\section*{From a decaying pulse to the gap of a nanowire}

A superconducting hairpin lies on a silicon nitride waveguide above a silicon chip. A photon has made a resistive hotspot, the bias current has been pushed into the readout load, and the hotspot has healed. From then on the load voltage falls while the current returns to the wire. You will infer three quantities from that fall: the kinetic inductance $L_k$, the energy gap $\Delta$, and the current $I_0$ that was left in the wire when the hotspot healed.

\subsection*{1. The data}

The device is a model wire of the NbTiN kind. All values below are made for this exercise and rounded as data are, so the inferred gap belongs to the model wire. An entry $x\pm\sigma$ gives a value and its standard error, and all errors are independent.

\begin{itemize}
\item Length along the current path, around the bend: $l=$ 40 $\mu$m, taken as exact.
\item Width: $w=$ 80 $\pm$ 2 nm.
\item Normal-state sheet resistance: $R_s=$ 300 $\pm$ 6 $\Omega$ per square.
\item Load resistance: $R_L=$ 50 $\pm$ 0.5 $\Omega$.
\item Bias current: $I_b=$ 12.0 $\pm$ 0.1 $\mu$A.
\item Temperature: $T=$ 2 K.
\end{itemize}

The load voltage $V_k$ was read at five delays $t_k$ after healing:

\begin{center}
\begin{tabular}{cc}
$t_k$ (ns) & $V_k$ (mV)\\ \hline
0.1 & 0.453\\
0.3 & 0.252\\
0.5 & 0.145\\
0.7 & 0.079\\
0.9 & 0.047
\end{tabular}
\end{center}

Each voltage has the standard error $\sigma_V=$ 0.003 mV, rounding included. The delays are exact relative to one another, but their common zero has a standard error $\sigma_0=$ 5 ps.

\subsection*{2. How the current returns}

A constant source current $I_b$ feeds the wire and the load in parallel. The healed wire has no resistance, its inductance is purely kinetic and constant, and the circuit has no other reactance.

\textbf{Stop and predict.} The wire carries $I(t)$. What current flows in the load, and which equation links it to $dI/dt$?

The load carries $I_b-I$. Wire and load share one voltage, so
\begin{equation}
V=L_k\frac{dI}{dt}=R_L(I_b-I).
\end{equation}
With $I(0)=I_0$ the solution is
\begin{equation}
I(t)=I_b-(I_b-I_0)e^{-t/\tau},\qquad \tau=\frac{L_k}{R_L}.
\end{equation}
For a wire that starts from zero current this becomes
\begin{equation}
I(t)=I_b\left[1-e^{-tR_L/L_k}\right].
\end{equation}
The voltage that the data sample is
\begin{equation}
V(t)=R_L(I_b-I_0)e^{-t/\tau}.
\end{equation}
Its logarithm is a straight line in $t$. The slope contains $\tau$, and the intercept contains $I_0$. The two unknowns therefore separate.

\subsection*{3. How the inductance contains the gap}

Write the conductivity of the film as $\sigma_1-i\sigma_2$ for signals that vary as $e^{i\omega t}$, and let $\sigma_n$ be its normal-state value. For a superconductor in the dirty limit and $\hbar\omega<2\Delta$, Mattis--Bardeen theory gives
\begin{equation}
\frac{\sigma_2}{\sigma_n}=\frac{1}{\hbar\omega}\int_{\Delta-\hbar\omega}^{\Delta}
\frac{\tanh\!\left(\frac{E+\hbar\omega}{2k_BT}\right)(E^2+\Delta^2+\hbar\omega E)}
{\sqrt{\Delta^2-E^2}\,\sqrt{(E+\hbar\omega)^2-\Delta^2}}\,dE .
\end{equation}

\textbf{Stop and predict.} The range of integration shrinks to nothing as $\omega\to0$. Does the integral vanish too?

Substitute $E=\Delta-\hbar\omega\sin^2\theta$. The singular factors at the two ends cancel against $dE$, which leaves
\begin{equation}
\frac{\sigma_2}{\sigma_n}=\frac{2}{\hbar\omega}\int_0^{\pi/2}
\frac{\tanh\!\left(\frac{E+\hbar\omega}{2k_BT}\right)(E^2+\Delta^2+\hbar\omega E)}
{\sqrt{(\Delta+E)(\Delta+E+\hbar\omega)}}\,d\theta .
\end{equation}
For $\hbar\omega\ll\Delta$ we have $E\to\Delta$, and the algebraic fraction tends to $2\Delta^2/(2\Delta)=\Delta$. The integral stays finite:
\begin{equation}
\frac{\sigma_2}{\sigma_n}\to\frac{\pi\Delta}{\hbar\omega}\tanh\frac{\Delta}{2k_BT}.
\end{equation}
Let the film have thickness $d$, with a uniform current over its cross-section, so that $R_s=1/(\sigma_nd)$. With $\sigma_1$ neglected, the impedance of one square is $i/(\sigma_2d)$. Equating this to $i\omega L_\square$ gives $L_\square=1/(\omega\sigma_2d)$. For $k_BT\ll\Delta$ the hyperbolic tangent tends to 1. The wire has $l/w$ squares in series, with the bend counted as straight wire, so
\begin{equation}
L_k=\frac{\hbar R_s}{\pi\Delta}\,\frac{l}{w}.
\end{equation}
Here $l/w=$ 500. A larger gap means a smaller inductance and a faster return.

\subsection*{4. Fitting the line}

Put $y_k=\ln(V_k/1\,\mathrm{mV})$ and $s=1/\tau$. The model is $y_k=a-st_k$.

\textbf{Stop and predict.} All voltages have the same error. Should all five logarithms get the same weight?

They should not. A small change $\delta V_k$ changes the logarithm by $\delta V_k/V_k$, so $y_k$ has the variance $\sigma_V^2/V_k^2$. Weighting by inverse variance means minimising
\begin{equation}
Q=\sum_kV_k^2\,(y_k-a+st_k)^2 .
\end{equation}
Define
\begin{equation}
W=\sum_kV_k^2,\quad \bar t=\frac1W\sum_kV_k^2t_k,\quad
\bar y=\frac1W\sum_kV_k^2y_k,\quad S=\sum_kV_k^2(t_k-\bar t)^2 .
\end{equation}
Setting $\partial Q/\partial a$ and $\partial Q/\partial s$ to zero at fixed weights gives
\begin{equation}
s=-\frac1S\sum_kV_k^2(t_k-\bar t)(y_k-\bar y),\qquad a=\bar y+s\bar t .
\end{equation}
The readings yield $s=$ 2.88 ns$^{-1}$ and $a=$ −0.506, hence $\tau=$ 0.347 ns.

Does one exponential describe the data? With correct variances and two fitted parameters, the expected value of $Q/\sigma_V^2$ in a linear fit with fixed weights is $5-2=3$. The fit gives 1.68. The scatter is thus no larger than the stated noise produces on average.

The plot below shows the five logarithms $y_k$ against the delay, together with the weighted line $a-st$ for the fitted $s=$ 2.88 ns$^{-1}$. The points follow the straight line closely, as a single exponential requires, and the line meets zero delay at $a=$ −0.506.

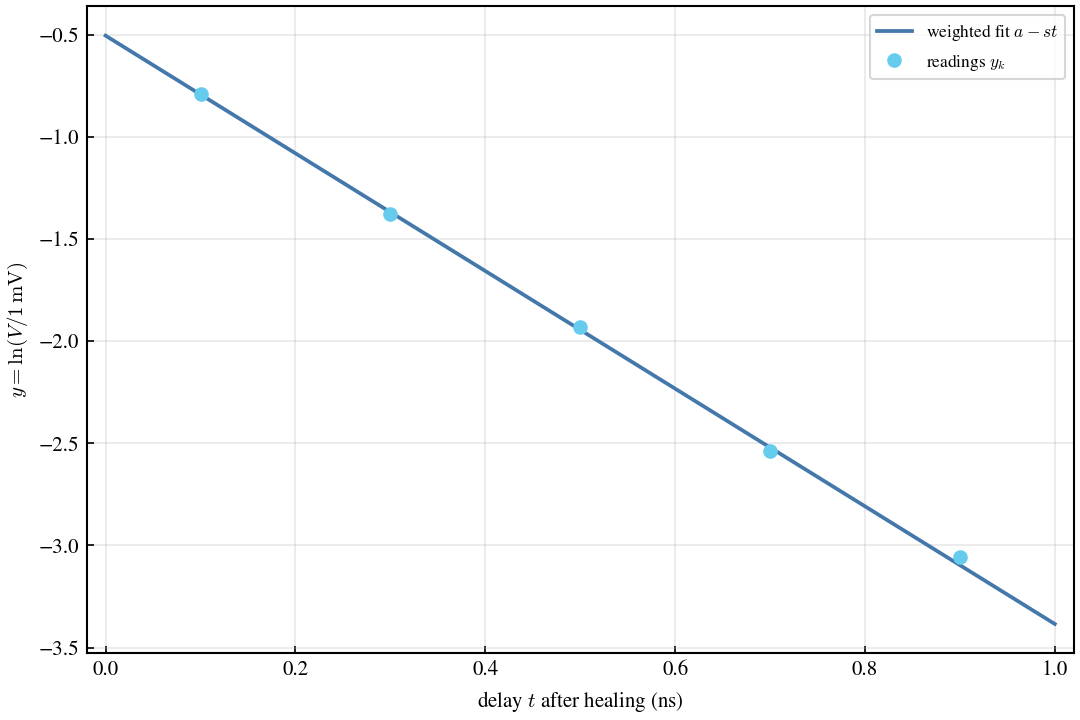

The slope now gives the first two answers:
\begin{equation}
L_k=\frac{R_L}{s},\qquad \Delta=\frac{\hbar R_s\,l\,s}{\pi w R_L}.
\end{equation}
Their values are $L_k=$ 17.4 nH and $\Delta=$ 1.81 meV.

Two premises can be checked with this gap. At the rate $1/\tau$ the ratio $\hbar/(\tau\Delta)$ is 0.10 per cent, in line with $\hbar\omega\ll\Delta$. The factor $\tanh(\Delta/2k_BT)$ falls short of 1 by 55 parts per million.

\subsection*{5. Carrying the voltage errors through}

\textbf{Stop and predict.} The weights contain the noisy voltages. Must their errors be added to those of the logarithms?

To first order they need not be. If the points lie on a line, every set of positive weights returns the same $s$ and $a$. The derivatives with respect to the weights therefore vanish there, and the change of $y_j$ is all that remains:
\begin{equation}
\delta s=-\frac1S\sum_jV_j(t_j-\bar t)\,\delta V_j .
\end{equation}
Independent errors add in variance:
\begin{equation}
\sigma_s^2=\frac{\sigma_V^2}{S^2}\sum_jV_j^2(t_j-\bar t)^2=\frac{\sigma_V^2}{S}.
\end{equation}
For the intercept, $\delta a=\delta\bar y+\bar t\,\delta s$, where $\delta\bar y=\sum_jV_j\delta V_j/W$. The cross term contains $\sum_jV_j^2(t_j-\bar t)=0$, so
\begin{equation}
\sigma_a^2=\sigma_V^2\left(\frac1W+\frac{\bar t^{\,2}}{S}\right).
\end{equation}
The numbers are $\sigma_s=$ 0.035 ns$^{-1}$, or 1.2 per cent of $s$, and $\sigma_a=$ 0.0087.

\subsection*{6. The error of the gap}

\textbf{Stop and predict.} Which matters most for $\Delta$: the pulse noise, the load, the sheet resistance or the width?

Take the logarithm of the formula for $\Delta$ and differentiate:
\begin{equation}
\frac{\delta\Delta}{\Delta}=\frac{\delta s}{s}+\frac{\delta R_s}{R_s}-\frac{\delta w}{w}-\frac{\delta R_L}{R_L}.
\end{equation}
The signs disappear on squaring, and independence removes the cross terms:
\begin{equation}
\left(\frac{\sigma_\Delta}{\Delta}\right)^2=
\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_{R_s}}{R_s}\right)^2+
\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_{R_L}}{R_L}\right)^2 .
\end{equation}

\begin{center}
\begin{tabular}{lc}
Source & Relative error (per cent)\\ \hline
Slope $s$ & 1.2\\
Load $R_L$ & 1.0\\
Sheet resistance $R_s$ & 2.0\\
Width $w$ & 2.5\\ \hline
Gap $\Delta$ & 3.6
\end{tabular}
\end{center}

The width contributes most. Noise-free voltages would still leave an error of 3.4 per cent in $\Delta$. The inductance does not use $w$ or $R_s$. Its relative error contains the first two rows alone and comes to 1.6 per cent.

\subsection*{7. Did the wire start from zero current?}

The intercept gives the voltage at zero delay, $A=e^a\,\mathrm{mV}=$ 0.603 mV. Since $A=R_L(I_b-I_0)$,
\begin{equation}
I_0=I_b-\frac{A}{R_L}.
\end{equation}

\textbf{Stop and predict.} Suppose every true delay is $t_k+\delta$. Which parameter is falsified, $s$ or $a$?

The model becomes $y_k=(a-s\delta)-st_k$. The slope is untouched, while the intercept moves by $-s\delta$. The uncertain zero of time therefore leaves $L_k$ and $\Delta$ alone but enters $I_0$:
\begin{equation}
\sigma_{I_0}^2=\sigma_{I_b}^2+\left(\frac{A}{R_L}\right)^2
\left[\sigma_a^2+s^2\sigma_0^2+\left(\frac{\sigma_{R_L}}{R_L}\right)^2\right].
\end{equation}
The result is $I_0=$ $-0.06$ $\pm$ 0.26 $\mu$A. Zero lies within one standard error, so the data are compatible with a start from zero current.

\subsection*{8. The reset time}

Now take $I_0=0$ and ask when the wire has regained a fraction $q$ of its bias current. Setting $I(t_q)=qI_b$ gives
\begin{equation}
t_q=\tau\ln\frac{1}{1-q}.
\end{equation}
For $q=$ 0.9 this is $t_q=$ 0.800 ns.

\textbf{Stop and predict.} Does the error of $R_L$ enter this time?

It does not, because $\tau=1/s$ comes straight from the slope. The relative error of $t_q$ is $\sigma_s/s$, which amounts to 9.8 ps.

Now replace the load by an exact $R_L'=$ 100 $\Omega$, and let the wire again heal at zero current. The new reset time is
\begin{equation}
t_q'=\frac{L_k}{R_L'}\ln\frac{1}{1-q}=t_q\frac{R_L}{R_L'},
\end{equation}
which equals 0.400 ns. This prediction passes through $L_k$, so the error of the old load returns. The relative error is that of $L_k$, and the standard error of $t_q'$ is 6.3 ps.

\subsection*{9. The inferred parameters}

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\ \hline
$L_k$ (nH) & 17.4 & 0.3\\
$\Delta$ (meV) & 1.81 & 0.06\\
$I_0$ ($\mu$A) & $-0.06$ & 0.26
\end{tabular}
\end{center}